# Moment sum rules of an absorption band

## Premises and statement

A nuclear coordinate $x$ with mass $m$ runs over the real line. Two uncoupled electronic states have smooth potential curves $V_g(x)$ and $V_e(x)$, both bounded below. Their nuclear Hamiltonians are

$$H_g=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V_g,\qquad H_e=H_g+D,\qquad D(x)=V_e(x)-V_g(x).$$

The system starts in a bound eigenstate $|i\rangle$ of $H_g$ with energy $E_i$ and real, normalised wavefunction $\psi$. Brackets denote the average $\langle f\rangle=\int f\psi^2\,dx$, and a prime denotes $d/dx$. The wavefunction is taken to decay fast enough that the averages below exist and boundary terms vanish.

The transition dipole has a random, fixed orientation and a magnitude $\mu$ independent of $x$ (the Condon limit). Rotation and lifetime broadening are not part of the model. For weak light of photon energy $E=\hbar\omega$, the golden rule in the electric dipole approximation gives the cross section in SI units,

$$\sigma(\omega)=\frac{\pi\mu^2\omega}{3\varepsilon_0c}\,P(E),\qquad P(E)=\sum_f|\langle f|i\rangle|^2\,\delta(E-E_f+E_i).\tag{1}$$

The sum runs over the eigenstates of $H_e$ and includes an integral over any continuum. The moments of the band are

$$M_n=\int_{-\infty}^{\infty}E^nP(E)\,dE.\tag{2}$$

If the spectrum of $H_e$ lies above $E_i$, then $P$ vanishes for $E\le0$, and the $M_n$ are the moments in $\hbar\omega$ of $\sigma/\omega$ normalised to unit area. The centre of the band is $M_1$. The central moments are $\kappa_2=M_2-M_1^2$ and $\kappa_3=M_3-3M_1M_2+2M_1^3$. The width is $\sqrt{\kappa_2}$ and the skewness is $\gamma=\kappa_3/\kappa_2^{3/2}$.

**Sum rules.** Under these premises, for a bound or a repulsive upper curve,

$$M_1=\langle D\rangle,\qquad M_2=\langle D^2\rangle,\qquad M_3=\langle D^3\rangle+\frac{\hbar^2}{2m}\langle D'^2\rangle.\tag{3}$$

**Harmonic curves.** Let the vertical energy $\Delta$ be the value of $D$ at the minimum of $V_g$. For harmonic curves with angular frequencies $\omega_g$ and $\omega_e$, the band from the lowest vibrational level has its centre at

$$M_1=\Delta+\frac{\hbar(\omega_e^2-\omega_g^2)}{4\omega_g}.\tag{4}$$

## Problem 1. Moments and the moving wavepacket

Show that $M_0=1$ and that

$$M_n=\langle i|(H_e-E_i)^n|i\rangle.\tag{5}$$

Show also that the first three moments fix the short-time behaviour of the autocorrelation function $C(t)=\langle i|e^{-i(H_e-E_i)t/\hbar}|i\rangle$.

**Solution.** The eigenstates of $H_e$ are complete. For a function $\phi$ whose average exists, (1) therefore gives

$$\int\phi(E)P(E)\,dE=\sum_f\langle i|f\rangle\,\phi(E_f-E_i)\,\langle f|i\rangle=\langle i|\phi(H_e-E_i)|i\rangle.$$

The choice $\phi=1$ gives $M_0=1$, and $\phi=E^n$ gives (5). The choice $\phi=e^{-iEt/\hbar}$ shows that $C(t)$ is the Fourier transform of the band, with the inverse

$$P(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}C(t)\,e^{iEt/\hbar}\,dt.$$

Apart from the phase $e^{iE_it/\hbar}$, $C(t)$ is the overlap of $\psi$ with the packet that grows out of $\psi$ on the upper curve. Each time derivative of $e^{-iEt/\hbar}$ brings down a factor $-iE/\hbar$, so that

$$C(t)=1-\frac{iM_1t}{\hbar}-\frac{M_2t^2}{2\hbar^2}+\frac{iM_3t^3}{6\hbar^3}+o(t^3).\tag{6}$$

In the product with the complex conjugate the odd powers cancel:

$$|C(t)|^2=1-\frac{t^2}{\tau^2}+o(t^3),\qquad \tau=\frac{\hbar}{\sqrt{\kappa_2}}.$$

The width of the band thus sets the time scale $\tau$ on which the packet begins to lose its overlap with the initial state.

## Problem 2. Centre and width

Prove the first two rules of (3). For a band at positive $E$, show that weighting with $\sigma$ in place of $\sigma/\omega$ raises the centre by $\kappa_2/M_1$.

**Solution.** Since $(H_g-E_i)\psi=0$,

$$(H_e-E_i)\psi=D\psi.\tag{7}$$

The scalar product of (7) with $\psi$ is $M_1=\langle D\rangle$. The operator $H_e-E_i$ is Hermitian, so in $M_2$ one factor may act to the left and the other to the right. Hence $M_2$ is the squared norm of $D\psi$, which is $\langle D^2\rangle$. It follows that

$$\kappa_2=\langle D^2\rangle-\langle D\rangle^2.$$

The centre and the width of the band are the mean and the standard deviation of the difference potential over the initial density. No eigenstate of $H_e$ is needed to find them.

By (1), $\sigma$ is proportional to $EP(E)$. The mean photon energy under this weight is $M_2/M_1=M_1+\kappa_2/M_1$.

## Problem 3. The third moment

Prove the third rule of (3), and show that

$$\kappa_3=\kappa_3^R+K,\qquad \kappa_3^R=\big\langle(D-\langle D\rangle)^3\big\rangle,\qquad K=\frac{\hbar^2}{2m}\langle D'^2\rangle.\tag{8}$$

**Solution.** Apply (7) to the two outer factors of $(H_e-E_i)^3$, and write the middle factor as $D+(H_g-E_i)$:

$$M_3=\langle D^3\rangle+\int D\psi\,(H_g-E_i)(D\psi)\,dx.$$

The product rule gives $(D\psi)''=D''\psi+2D'\psi'+D\psi''$. The last term combines with the potential to $D\,(H_g-E_i)\psi=0$, which leaves

$$(H_g-E_i)(D\psi)=-\frac{\hbar^2}{2m}\,(D''\psi+2D'\psi').$$

Multiplied by $\psi$, the bracket becomes the derivative $(D'\psi^2)'$. One integration by parts then gives

$$-\frac{\hbar^2}{2m}\int D\,(D'\psi^2)'\,dx=\frac{\hbar^2}{2m}\int D'^2\psi^2\,dx=K.$$

This proves the rule. In $\kappa_3=M_3-3M_1M_2+2M_1^3$ the averages of powers of $D$ combine to $\kappa_3^R$, and $K$ remains, which is (8).

The term $K$ comes from the kinetic energy operator. It is a positive constant times the average of a square, so it cannot be negative.

## Problem 4. What a frozen packet reproduces

The reflection approximation drops the kinetic energy from both propagators in $C(t)=\langle i|e^{iH_gt/\hbar}e^{-iH_et/\hbar}|i\rangle$ and keeps the initial density $\psi^2$. Show that the resulting band has the correct area, centre and width, and that its third moment is too small by $K$.

**Solution.** Without kinetic energy the two exponents are functions of $x$ and commute. The correlation function becomes $C_R(t)=\langle e^{-iDt/\hbar}\rangle$, in which each point of the packet stays in place and acquires a phase. Its Fourier transform is

$$P_R(E)=\int\psi^2\,\delta\big(E-D(x)\big)\,dx=\sum_k\frac{\psi^2(x_k)}{|D'(x_k)|}.$$

The second form holds at energies where the roots $x_k$ of $D(x)=E$ are simple. It maps the initial density onto the energy axis through the difference potential.

Integration over $E$ before $x$ shows that the $n$-th moment of $P_R$ is $\langle D^n\rangle$. By (3) this equals $M_n$ for $n=0,1,2$ and equals $M_3-K$ for $n=3$. The skewness of the reflected band is therefore $\gamma_R=\kappa_3^R/\kappa_2^{3/2}$, which cannot exceed $\gamma$. Expanding both correlation functions as in (6) gives

$$C(t)-C_R(t)=\frac{iKt^3}{6\hbar^3}+o(t^3).$$

Nuclear motion first enters the correlation function at third order in time.

## Problem 5. Temperature

Let the initial levels have Boltzmann populations $p_v$ at temperature $T$. Show that (3) and (8) hold with thermal averages, provided these converge. For $V_g=\tfrac12m\omega_g^2x^2$, show that the thermal density is a Gaussian of mean zero and variance

$$s^2=s_0^2\,\Theta,\qquad s_0^2=\frac{\hbar}{2m\omega_g},\qquad \Theta=\coth\frac{\hbar\omega_g}{2k_BT}.\tag{9}$$

**Solution.** The thermal band is $\sum_vp_vP_v(E)$, where $P_v$ is the band (1) from level $v$. The moments (2) are linear in $P$, and the right sides of (3) are linear in $\psi^2$. The rules therefore hold with the density $\sum_vp_v\psi_v^2$. The central moments are formed after this averaging, and (8) follows as before. From here on, brackets denote the thermal average.

For the oscillator write $x=s_0(a+a^\dagger)$ with $[a,a^\dagger]=1$. The Baker–Campbell–Hausdorff formula gives $e^{\lambda x}=e^{\lambda^2s_0^2/2}\,e^{\lambda s_0a^\dagger}e^{\lambda s_0a}$. With $\langle v|a^{\dagger k}a^k|v\rangle=v!/(v-k)!$ this yields

$$\langle v|e^{\lambda x}|v\rangle=e^{\lambda^2s_0^2/2}\sum_{k=0}^{v}\binom vk\frac{(\lambda s_0)^{2k}}{k!}.$$

The populations are $p_v=(1-z)z^v$ with $z=e^{-\hbar\omega_g/k_BT}$. Differentiating the geometric series $k$ times gives $\sum_vp_v\binom vk=\bar n^k$, where $\bar n=z/(1-z)$. The sum over $k$ is then an exponential series:

$$\langle e^{\lambda x}\rangle=\exp\left[\tfrac12\lambda^2s_0^2\,(2\bar n+1)\right].$$

This is the generating function of a Gaussian, and $2\bar n+1=\Theta$ proves (9). At $T=0$, $\Theta=1$.

In the scaled coordinate $\xi=x/s$ the odd moments vanish, and $\langle\xi^2\rangle=1$, $\langle\xi^4\rangle=3$, $\langle\xi^6\rangle=15$. For $Y=\xi^2-1$ it follows that $\langle Y\rangle=0$, $\langle Y^2\rangle=\langle\xi^2Y\rangle=2$ and $\langle Y^3\rangle=8$. Since $\hbar^2/2ms^2=\hbar\omega_g/\Theta$, the kinetic term becomes

$$K=\frac{\hbar\omega_g}{\Theta}\,\big\langle(dD/d\xi)^2\big\rangle.\tag{10}$$

## Problem 6. Two harmonic curves

Take $V_g=\tfrac12m\omega_g^2x^2$ and $V_e=E_0+\tfrac12m\omega_e^2(x-x_e)^2$. With the relaxation energy $E_r=\tfrac12m\omega_e^2x_e^2$, the vertical energy is $\Delta=E_0+E_r$. Define

$$\eta=\frac{\hbar(\omega_e^2-\omega_g^2)}{4\omega_g}\,\Theta,\qquad w=\frac{E_r\hbar\omega_e^2}{\omega_g}\,\Theta.$$

Show that

$$\begin{aligned}M_1&=\Delta+\eta,&\kappa_2&=w+2\eta^2,\\ \kappa_3^R&=6w\eta+8\eta^3,&K&=\frac{\hbar\omega_g}{\Theta}\,(w+4\eta^2),\end{aligned}\tag{11}$$

and evaluate the case of equal frequencies.

**Solution.** The difference potential is $D=\Delta+d_1x+d_2x^2$, with $d_1=-m\omega_e^2x_e$ and $d_2=\tfrac12m(\omega_e^2-\omega_g^2)$. By (9), $d_2s^2=\eta$ and $d_1^2s^2=w$. Hence

$$D=\Delta+\eta+d_1s\,\xi+\eta Y.$$

The last two terms have mean zero, so $M_1=\Delta+\eta$. At $T=0$ this is (4). For a single level $v$ the mean of $x^2$ is $(2v+1)s_0^2$, and $2v+1$ replaces $\Theta$ in the centre.

In the square and the cube of $d_1s\,\xi+\eta Y$, terms odd in $\xi$ average to zero. What remains is

$$\kappa_2=w\langle\xi^2\rangle+\eta^2\langle Y^2\rangle,\qquad \kappa_3^R=3w\eta\langle\xi^2Y\rangle+\eta^3\langle Y^3\rangle,$$

and the averages of Problem 5 give the stated values. The slope $dD/d\xi=d_1s+2\eta\xi$ has the mean square $w+4\eta^2$, which gives $K$ through (10).

For $\omega_e=\omega_g$, introduce the Huang–Rhys factor $S=E_r/\hbar\omega_g$. Then $\eta=0$, and

$$M_1=\Delta,\qquad \kappa_2=S(\hbar\omega_g)^2\,\Theta,\qquad \kappa_3=K=S(\hbar\omega_g)^3.$$

Here the whole third central moment comes from the kinetic term, and it does not depend on temperature.

## Problem 7. The sign of the skewness for a model defect

A model defect in a gate oxide couples to one harmonic coordinate. Its assumed parameters are $\hbar\omega_g$ = 50 meV, $\hbar\omega_e$ = 40 meV, $E_0$ = 4 eV and $E_r$ = 0.4 eV. The host is taken to multiply (1) by a constant, which leaves the normalised band unchanged. Find the centre, width and skewness at $T=0$, and the temperature at which the skewness changes sign.

**Solution.** The vertical energy is 4.40 eV. Let $\eta_0$ and $w_0$ be the values of $\eta$ and $w$ at $\Theta=1$. The upper curve is the softer one, so the centre lies below the vertical energy, with $\eta_0$ = −4.50 meV. By (11) the width is 113 meV.

The reflected band has $\gamma_R$ = −0.238, whereas the sum rule gives $\gamma$ = 0.205. For this model at $T=0$, the frozen packet gives the wrong sign of the asymmetry.

Both $\eta$ and $w$ are proportional to $\Theta$, so

$$\kappa_3=8\eta_0^3\,\Theta^3+6w_0\eta_0\,\Theta^2+4\hbar\omega_g\eta_0^2\,\Theta+\hbar\omega_gw_0.$$

For $\eta_0<0$ the coefficients change sign once, and by Descartes' rule the cubic has one positive root. The root is $\Theta$ = 1.36, which by (9) corresponds to 310 K. Above this temperature the skewness of the model band is negative.

Only the full skewness $\gamma$ crosses zero, at 310 K, while the frozen-packet value $\gamma_R$ stays negative throughout. The figure shows both against temperature for the model defect, with $\hbar\omega_g$ = 50 meV, $\hbar\omega_e$ = 40 meV and $E_r$ = 0.4 eV held fixed. The gap between them is the kinetic contribution $K/\kappa_2^{3/2}$, which shrinks as heating broadens the band.

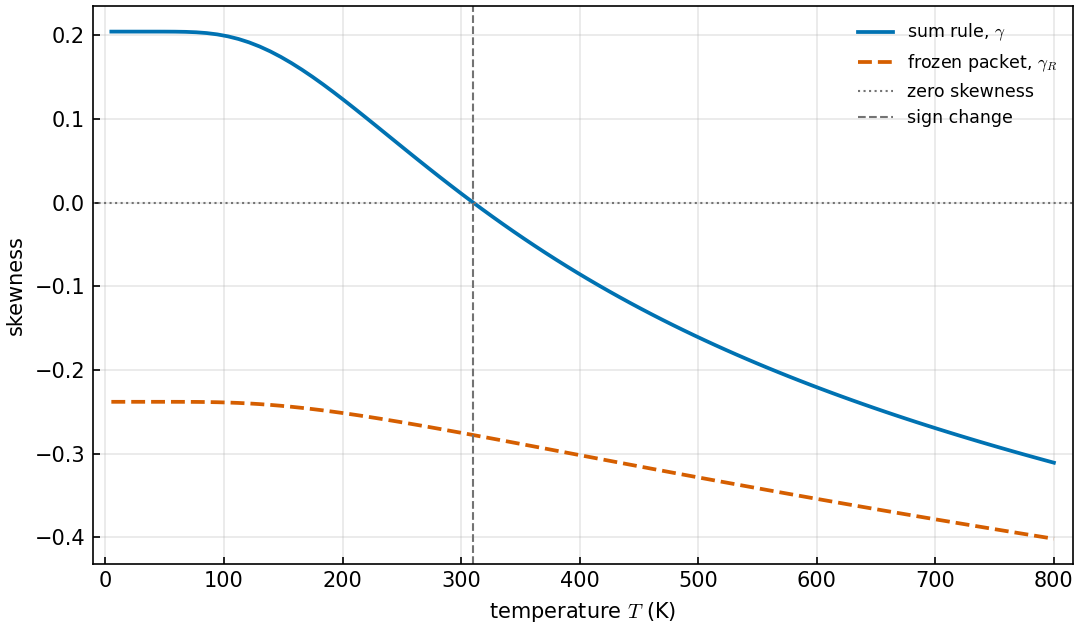

## Problem 8. A repulsive upper curve

Keep $V_g=\tfrac12m\omega_g^2x^2$ and take $V_e=V_\infty+Ae^{-\beta x}$ with $A>0$ and $\beta>0$, so that $\Delta=V_\infty+A$. Define

$$u=\beta s,\qquad q=e^{u^2},\qquad B=Ae^{u^2/2},\qquad g=\tfrac14\hbar\omega_g\Theta.$$

Show that

$$\begin{aligned}M_1&=V_\infty+B-g,\\ \kappa_2&=B^2(q-1)-2Bgu^2+2g^2,\\ \kappa_3^R&=B^3(q^3-3q+2)-6B^2gu^2(2q-1)+3Bg^2u^2(4+u^2)-8g^3,\\ K&=\frac{\hbar\omega_g}{\Theta}\left(B^2u^2q-4Bgu^2+4g^2\right).\end{aligned}\tag{12}$$

**Solution.** Put $Z=e^{-u\xi-u^2/2}$. Then $Ae^{-\beta x}=BZ$ and $V_g=g\xi^2$, so that

$$D=V_\infty+B-g+B(Z-1)-gY.$$

Completing the square in the Gaussian weight gives, for a polynomial $f$,

$$\langle Z^kf(\xi)\rangle=q^{k(k-1)/2}\,\langle f(\xi-ku)\rangle.$$

With $f=1$ this yields $\langle Z\rangle=1$, $\langle Z^2\rangle=q$ and $\langle Z^3\rangle=q^3$. The mixed averages are $\langle Z\xi\rangle=-u$, $\langle ZY\rangle=u^2$, $\langle Z^2Y\rangle=4qu^2$ and $\langle ZY^2\rangle=2+4u^2+u^4$.

Both $Z-1$ and $Y$ have mean zero, which gives $M_1$. The square of $B(Z-1)-gY$ requires $\langle(Z-1)^2\rangle=q-1$, $\langle(Z-1)Y\rangle=u^2$ and $\langle Y^2\rangle=2$, which give $\kappa_2$. Its cube requires $\langle Y^3\rangle=8$ and

$$\langle(Z-1)^3\rangle=q^3-3q+2,\quad \langle(Z-1)^2Y\rangle=2u^2(2q-1),\quad \langle(Z-1)Y^2\rangle=u^2(4+u^2).$$

The binomial expansion with these averages is $\kappa_3^R$. Finally, $dD/d\xi=-(uBZ+2g\xi)$ has the mean square $u^2B^2q-4Bgu^2+4g^2$, and (10) gives $K$.

## Problem 9. A model of the first absorption band of NaI

Model the first band of the NaI molecule by the curves of Problem 8. Let $x$ be the extension of the bond and $m$ the reduced mass of atoms of 22.99 amu and 126.9 amu. The curve parameters are assumed, so the results belong to the model: $\hbar\omega_g$ = 35 meV, $V_\infty$ = 3.1 eV, $A$ = 0.7 eV and $\beta$ = 4 Å⁻¹.

(a) Find the centre, width and skewness at $T=0$, 300 K and 900 K.

(b) At $T=0$, compare the shift of the centre from the vertical energy with (4), and find the time $\tau$.

(c) Find the share of the third central moment that a frozen packet misses.

**Solution.** (a) The upper curve falls monotonically to $V_\infty$ and holds no bound state. The band is a continuum, and each absorption dissociates the model molecule. Weight at $E\le0$ requires an initial level at or above $V_\infty$. The total population of these levels is at most $\exp[-(V_\infty-\hbar\omega_g/2)/k_BT]$, which is 5.5 × 10⁻¹⁸ at the highest temperature.

The reduced mass is 19.46 amu, the zero-point spread is $s_0$ = 0.0554 Å, and the vertical energy is 3.800 eV. Equations (9), (12) and (8) give:

| Quantity | $T=0$ | 300 K | 900 K |
|---|---|---|---|
| $\Theta$ | 1 | 1.70 | 4.51 |
| $u$ | 0.222 | 0.289 | 0.470 |
| $M_1$ (eV) | 3.809 | 3.815 | 3.842 |
| $\sqrt{\kappa_2}$ (eV) | 0.159 | 0.212 | 0.375 |
| $\gamma_R$ | 0.350 | 0.478 | 0.951 |
| $\gamma$ | 0.571 | 0.577 | 0.972 |

Across the three temperatures the centre rises and the band broadens. The skewness is positive at each of them.

(b) By (12) the shift is $M_1-\Delta=A(e^{u^2/2}-1)-g$, which is 8.64 meV at $T=0$. A parabola with the curvature of $V_e$ at $x=0$ has $m\omega_e^2=\beta^2A$, or $\hbar\omega_e$ = 49.0 meV. With this frequency (4) gives the shift $Au^2/2-g$, the expansion of the full shift to first order in $u^2$, with the value 8.43 meV. By Problem 2, weighting with $\sigma$ in place of $\sigma/\omega$ would raise the centre by a further 6.68 meV.

The width gives $\tau$ = 4.13 fs. This is less than a tenth of the vibrational period on the lower curve, $2\pi/\omega_g$ = 118 fs.

(c) By Problem 4 a frozen packet reproduces the centres and widths in the table and misses the fraction $K/\kappa_3$ of the third central moment. For the NaI model this fraction is 39 % at $T=0$. It falls to 17 % at 300 K and to 2.2 % at 900 K.